Appendix. The ASCI ranking as a Jacobi step of the eigenvalue equation

1. Premises and notation

The electronic Hamiltonian is represented in a finite orthonormal set of Slater determinants, and its matrix H is taken to be real and symmetric. Let c be a real eigenvector with eigenvalue E,

  Hc = Ec.  (1)

The determinants are divided into two non-empty sets, the core P and the outer space Q. The index i runs over the core, a and b label outer determinants, and j runs over both sets. Accordingly c has the parts c_P and c_Q, and H has the blocks H_PP, H_PQ, H_QP and H_QQ. The outer block is split as

  H_QQ = D + V,  (2)

where D is diagonal with the elements H_aa, and V has the elements H_ab off the diagonal and zeros on it. A number added to a matrix stands for that number times the unit matrix. The Euclidean norm is written ‖x‖ and the transpose xᵀ. The spectral radius ρ(M) of a matrix M is the largest modulus of its eigenvalues.

Let u be a real normalised eigenvector of the core block,

  H_PP u = E₀u,  ‖u‖ = 1.  (3)

Premise I. Neither E nor E₀ equals a diagonal element H_aa of the outer block.

Premise II. The overlap uᵀc_P is not zero.

Premise II allows c to be scaled so that uᵀc_P = 1, and this normalisation is used throughout. The core part of c is then

  c_P = u + δ,  uᵀδ = 0,  (4)

which defines δ. The estimate of adaptive sampling configuration interaction (ASCI) for an outer coefficient is defined by

  A_a = Σ_i H_ai u_i / (E₀ − H_aa),  (5)

and the ASCI ranking orders the outer determinants by decreasing |A_a|. Sections 2 to 5 apply to any eigenvector that meets the premises; section 6 specialises to the lowest one.

2. The component equation and its truncation

Row a of (1), with the diagonal term written separately, is

  H_aa c_a + Σ_(j≠a) H_aj c_j = E c_a.  (6)

Moving the diagonal term to the right and dividing by E − H_aa, as Premise I permits, gives

  c_a = Σ_(j≠a) H_aj c_j / (E − H_aa).  (7)

No term has been dropped, so (7) is an identity obeyed by the eigenvector. Its sum consists of a part over the core and a part over the outer determinants other than a. The latter set is called the tail of a. Keeping the core part defines the truncated coefficient

  s_a = Σ_i H_ai c_i / (E − H_aa).  (8)

This has the form of (5), but contains the eigenvalue and the core coefficients of the full problem. Subtracting (8) from (7) leaves the tail sum,

  c_a − s_a = Σ_(b≠a) H_ab c_b / (E − H_aa).  (9)

The numerator is the scalar product of two vectors indexed by the tail. Their norms are

  h_a = √(Σ_(b≠a) H_ab²),  t_a = √(Σ_(b≠a) c_b²).

The Cauchy–Schwarz inequality therefore gives

  |c_a − s_a| ≤ h_a t_a / |E − H_aa|.  (10)

Equality holds if and only if the two vectors are linearly dependent. In particular it holds when the tail has a single member. If a has no coupling to any other outer determinant, then h_a = 0 and s_a = c_a.

3. The error of the ASCI estimate

Inequality (10) concerns s_a. Passing from s_a to A_a replaces c_P by u and E by E₀, and both replacements contribute to the error. By (4) and (5), the numerator of (8) is

  Σ_i H_ai c_i = (E₀ − H_aa)A_a + Σ_i H_ai δ_i.

Divide by E − H_aa and subtract A_a. Since (E₀ − H_aa) − (E − H_aa) = E₀ − E, the result is

  s_a − A_a = [Σ_i H_ai δ_i + (E₀ − E)A_a] / (E − H_aa).  (11)

Adding (9) and (11) gives the whole error,

  c_a − A_a = [Σ_(b≠a) H_ab c_b + Σ_i H_ai δ_i + (E₀ − E)A_a] / (E − H_aa).  (12)

The three terms arise from the omitted tail, the change of the core coefficients and the change of the energy. Put g_a = √(Σ_i H_ai²). The triangle inequality, followed by the Cauchy–Schwarz inequality for each of the two sums, yields

  |c_a − A_a| ≤ B_a,
  B_a = [h_a t_a + g_a‖δ‖ + |E₀ − E| |A_a|] / |E − H_aa|.  (13)

This bound gives a sufficient condition for two determinants to be ranked correctly. It implies |c_a| ≥ |A_a| − B_a and |c_b| ≤ |A_b| + B_b, so that

  |A_a| − |A_b| > B_a + B_b  implies  |c_a| > |c_b|.  (14)

The quantity B_a depends on the eigenpair of the full problem. Statements (13) and (14) remain true if t_a, ‖δ‖ and |E₀ − E| are replaced by upper bounds and |E − H_aa| by a positive lower bound, because none of these replacements decreases B_a.

4. The Jacobi iteration

The outer rows of (1), taken together, read H_QP c_P + H_QQ c_Q = E c_Q, or

  (E − H_QQ)c_Q = H_QP c_P.  (15)

With the energy and the core part held fixed, this is an inhomogeneous linear system for the outer part. To treat both (E, c_P) and (E₀, u), let (ε, p) denote either pair and consider

  (ε − H_QQ)x = H_QP p.  (16)

Premise III. The energy ε is not an eigenvalue of H_QQ.

Inserting (2) turns (16) into (ε − D)x = H_QP p + Vx. The matrix ε − D is invertible by Premise I. The Jacobi iteration evaluates the right-hand side with the current vector and solves the diagonal system for the next one:

  x⁽ⁿ⁺¹⁾ = f + Mx⁽ⁿ⁾,  (17)

  f = (ε − D)⁻¹H_QP p,  M = (ε − D)⁻¹(H_QQ − D).  (18)

Start with no amplitude in the outer space, x⁽⁰⁾ = 0. Then x⁽¹⁾ = f, whose components are

  f_a = Σ_i H_ai p_i / (ε − H_aa).

For (ε, p) = (E, c_P) this is s_a of (8). For (ε, p) = (E₀, u) it is A_a of (5). The ASCI estimate is thus the first Jacobi step, from a zero outer vector, for the outer rows of the eigenvalue equation with the core eigenpair inserted.

A vector is a fixed point of (17) if and only if it solves (16). By Premise III there is one such vector,

  x* = (ε − H_QQ)⁻¹H_QP p.  (19)

For the pair (E, c_P), comparison with (15) shows that x* = c_Q. For the pair (E₀, u), call the fixed point x₀*. Equations (4) and (15) give

  (E₀ − H_QQ)c_Q = (E₀ − E)c_Q + H_QP u + H_QP δ.

Subtracting (E₀ − H_QQ)x₀* = H_QP u and inverting the matrix on the left gives

  c_Q − x₀* = (E₀ − H_QQ)⁻¹[(E₀ − E)c_Q + H_QP δ].  (20)

Further Jacobi steps at the core eigenpair, if they converge, therefore account for the couplings within the outer space, but leave the error (20) due to the fixed energy and the fixed core coefficients.

5. The condition for convergence

Define the error e⁽ⁿ⁾ = x⁽ⁿ⁾ − x*. Subtracting x* = f + Mx* from (17) gives e⁽ⁿ⁺¹⁾ = Me⁽ⁿ⁾, and by induction

  e⁽ⁿ⁾ = Mⁿe⁽⁰⁾.  (21)

For the pair (E, c_P) and the zero start, e⁽⁰⁾ = −c_Q. The case n = 1 then reads c_Q − s = Mc_Q, which is (9) in vector form: the tail error is the error left after one Jacobi step.

Under Premises I and III, the iteration converges for every starting vector if and only if

  ρ(M) < 1.  (22)

To prove sufficiency, bring M to Jordan form. A block of size m is λ + N, where λ is an eigenvalue and Nᵐ = 0. For n ≥ m the binomial theorem gives

  (λ + N)ⁿ = Σ_(k=0,…,m−1) C(n, k) λⁿ⁻ᵏ Nᵏ,

with C(n, k) the binomial coefficient. At fixed k this coefficient is a polynomial in n, so each term tends to zero when |λ| < 1. If (22) holds, every block tends to zero. Hence Mⁿ tends to zero, and so does the error (21) for any start.

To prove necessity, suppose that Mw = λw with w ≠ 0 and |λ| ≥ 1. Then Mⁿw = λⁿw does not tend to zero. Because M is real, at least one of the real vectors Re w and Im w has the same property. With that vector as e⁽⁰⁾, the iterates do not approach x*. They cannot approach another limit either, since any limit of (17) is a fixed point and the fixed point is unique. This completes the proof.

For one particular start, (22) is sufficient but need not be necessary. If e⁽⁰⁾ lies in the sum of the generalised eigenspaces with |λ| < 1, the argument for sufficiency applies within that subspace, whatever the remaining eigenvalues are.

6. The lowest state

Premise IV. E is the lowest eigenvalue of H and is non-degenerate.

In this section (ε, p) = (E, c_P). A non-zero vector x confined to the outer space is not a multiple of c, because c_P ≠ 0 by Premise II. The Rayleigh–Ritz principle then gives the strict inequality

  xᵀ(H_QQ − E)x > 0.  (23)

Thus H_QQ − E is positive definite, and Premise III is satisfied. Choosing for x a single determinant shows that the diagonal matrix Δ = D − E has positive elements Δ_a = H_aa − E. The iteration matrix is M = −Δ⁻¹V, and it is similar to

  S = Δ^(1/2) M Δ^(−1/2) = −Δ^(−1/2) V Δ^(−1/2).  (24)

Since S is real and symmetric, the eigenvalues of M are real. Moreover,

  1 − S = Δ^(−1/2) (Δ + V) Δ^(−1/2),
  1 + S = Δ^(−1/2) (Δ − V) Δ^(−1/2).  (25)

The matrix Δ + V equals H_QQ − E. By (23) and Sylvester's law of inertia, 1 − S is positive definite, so every eigenvalue of M is below 1. By the second line of (25), every eigenvalue is above −1 if and only if Δ − V is positive definite. For the lowest state, (22) is therefore equivalent to the positive definiteness of 2D − H_QQ − E.

The symmetry of S also bounds each step. Write ρ for ρ(M) and introduce the weighted norm ‖x‖_Δ = ‖Δ^(1/2)x‖. A real symmetric matrix stretches no vector by more than its spectral radius, so ‖Mx‖_Δ = ‖SΔ^(1/2)x‖ ≤ ρ‖x‖_Δ. With (21),

  ‖e⁽ⁿ⁾‖_Δ ≤ ρⁿ‖e⁽⁰⁾‖_Δ.  (26)

For the zero start and n = 1 this is ‖c_Q − s‖_Δ ≤ ρ‖c_Q‖_Δ. Inserting ‖c_Q‖_Δ ≤ ‖s‖_Δ + ‖c_Q − s‖_Δ and rearranging gives, for ρ < 1,

  ‖c_Q − s‖_Δ ≤ ρ‖s‖_Δ / (1 − ρ).  (27)

If the outer space has two determinants a and b, then S is a 2 × 2 matrix with zero diagonal. Its eigenvalues are +ρ and −ρ, with

  ρ = |H_ab| / √(Δ_a Δ_b).  (28)

Both lie below 1, so the iteration converges. Also S² = ρ², which makes (26) an equality.

With three outer determinants, Premise IV no longer ensures convergence, as a constructed matrix proves. In an arbitrary energy unit, take one core determinant with diagonal element 0 and three outer determinants with diagonal elements 10. Let each outer determinant couple to the core by 3 and to each of the other two by 8. Outer vectors whose components sum to zero are eigenvectors with eigenvalue 2. For vectors (1, y, y, y), equation (1) reduces to 9y = E and 3 + 26y = Ey, so that E = −1 or 27. The lowest state is non-degenerate and has E = −1 and y = −1/9.

Here M has the eigenvalue −16/11 on (1, 1, 1) and the eigenvalue 8/11 on the vectors whose components sum to zero. The zero start has its error along (1, 1, 1) and diverges. The start c_Q + (1, −1, 0) converges, although ρ > 1.

7. Numerical illustration: a three-determinant model of H₂

The 6-31G basis places two s functions on each hydrogen atom. Their symmetric and antisymmetric combinations give four real orthonormal orbitals, 1σg, 1σu, 2σg and 2σu. The model retains three closed-shell determinants, numbered 1, 2 and 3, with the occupations (1σg)², (1σu)² and (2σg)². By the Slater–Condon rules, any two of them are coupled by the exchange integral of their two orbitals. 

Energies are in hartree and are measured from H_11, so that H_11 = 0. A common shift of the diagonal changes neither the eigenvectors nor the energy differences used above. The other elements are assumed round parameters, not integrals evaluated in the basis, and all results below belong to this model:

  H_22 = 1.5,  H_33 = 2.2,
  H_12 = 0.08,  H_13 = 0.11,  H_23 = 0.04.

Diagonalisation gives the eigenvalues −0.009510, 1.501 and 2.208 hartree. The first is E, and it satisfies Premise IV. Take determinant 1 as the core, so that u = 1 and E₀ = 0. The outer denominators are Δ_2 = 1.5095 and Δ_3 = 2.2095 hartree.

Since Δ_2Δ_3 > H_23², E is not an eigenvalue of H_QQ. Equation (15) then excludes c_1 = 0, which would force the whole vector to vanish. Premise II thus holds, with c_1 = 1 and δ = 0. Solving (15) gives

  c_2 = −(H_12 Δ_3 − H_23 H_13) / (Δ_2Δ_3 − H_23²),
  c_3 = −(H_13 Δ_2 − H_23 H_12) / (Δ_2Δ_3 − H_23²).  (29)

Equations (5) and (8) reduce to A_a = −H_1a/H_aa and s_a = −H_1a/Δ_a. The values are:

  ASCI estimate:  A_2 = -0.053333,  A_3 = -0.050000
  Truncated coefficient:  s_2 = -0.052997,  s_3 = -0.049785
  Eigenvector:  c_2 = -0.051703,  c_3 = -0.048849
  Tail bound (10):  0.001294 for a = 2,  0.000936 for a = 3
  Full bound (13):  B_2 = 0.001630,  B_3 = 0.001151

Each tail has one member, so |c_a − s_a| equals the tail bound. The two surviving terms in the numerator of (12), H_ab c_b and (E₀ − E)A_a, are both negative, so |c_a − A_a| equals B_a. The error of the ASCI estimate therefore exceeds the tail bound for both determinants, and the energy term in (13) cannot be omitted.

The error |c_2 − A_2| coincides with the full bound B_2 for H_23 ≥ 0 and remains non-zero at H_23 = 0, where the tail bound (10) vanishes. The figure shows these three quantities as H_23 is varied, with the other matrix elements held at the values above and the model value of 0.04 hartree marked. For negative H_23 the two terms in (12) have opposite signs, so the error falls below B_2 and passes through zero where they cancel.

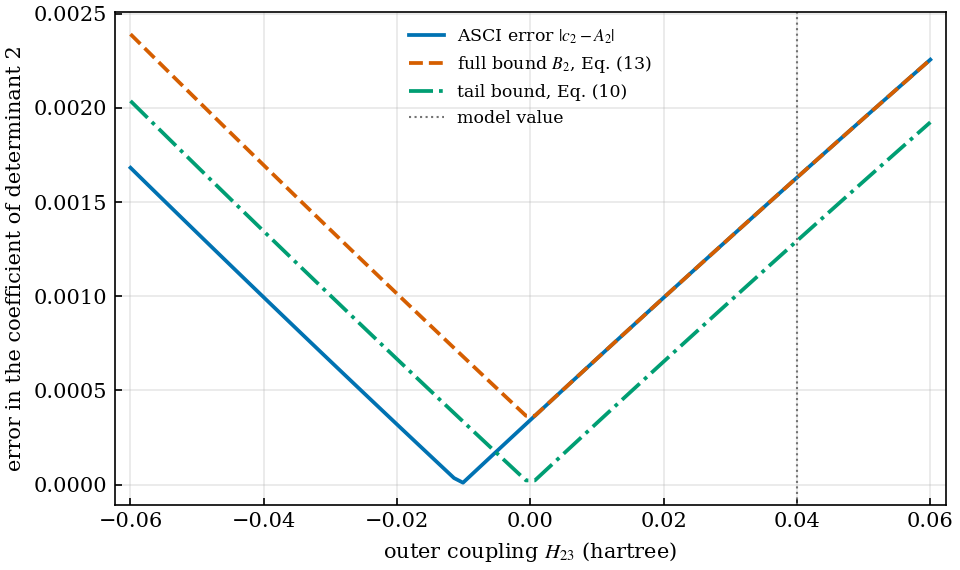

The gap |A_2| − |A_3| = 0.00333 is larger than B_2 + B_3 = 0.00278. Criterion (14) thus guarantees that determinant 2 is correctly ranked above determinant 3, although it has the smaller coupling to the core.

Equation (28) gives ρ = 0.02190. Iterating (17) at the pair (E, c_P) from the zero start produces the following components and relative errors r = ‖e⁽ⁿ⁾‖_Δ/‖e⁽⁰⁾‖_Δ:

  n = 1:  x_2 = -0.0529973,  x_3 = -0.0497848,  r = 0.0219
  n = 2:  x_2 = -0.0516781,  x_3 = -0.0488254,  r = 4.80 × 10⁻⁴
  n = 3:  x_2 = -0.0517035,  x_3 = -0.0488492,  r = 1.05 × 10⁻⁵
  Limit:  x_2 = -0.0517029,  x_3 = -0.0488488

The first row is s, the limit is c_Q, and r = ρⁿ at each step.

At the pair (E₀, u) the first step is the ASCI estimate, and the spectral radius is H_23/√(H_22 H_33) = 0.02202. This iteration also converges. Its limit x₀*, given by (29) with H_aa in place of Δ_a, has the components -0.052025 and -0.049054. The remaining differences c_Q − x₀* are 3.22 × 10⁻⁴ and 2.05 × 10⁻⁴. They are the error (20) with δ = 0, caused by holding the energy at E₀ instead of E.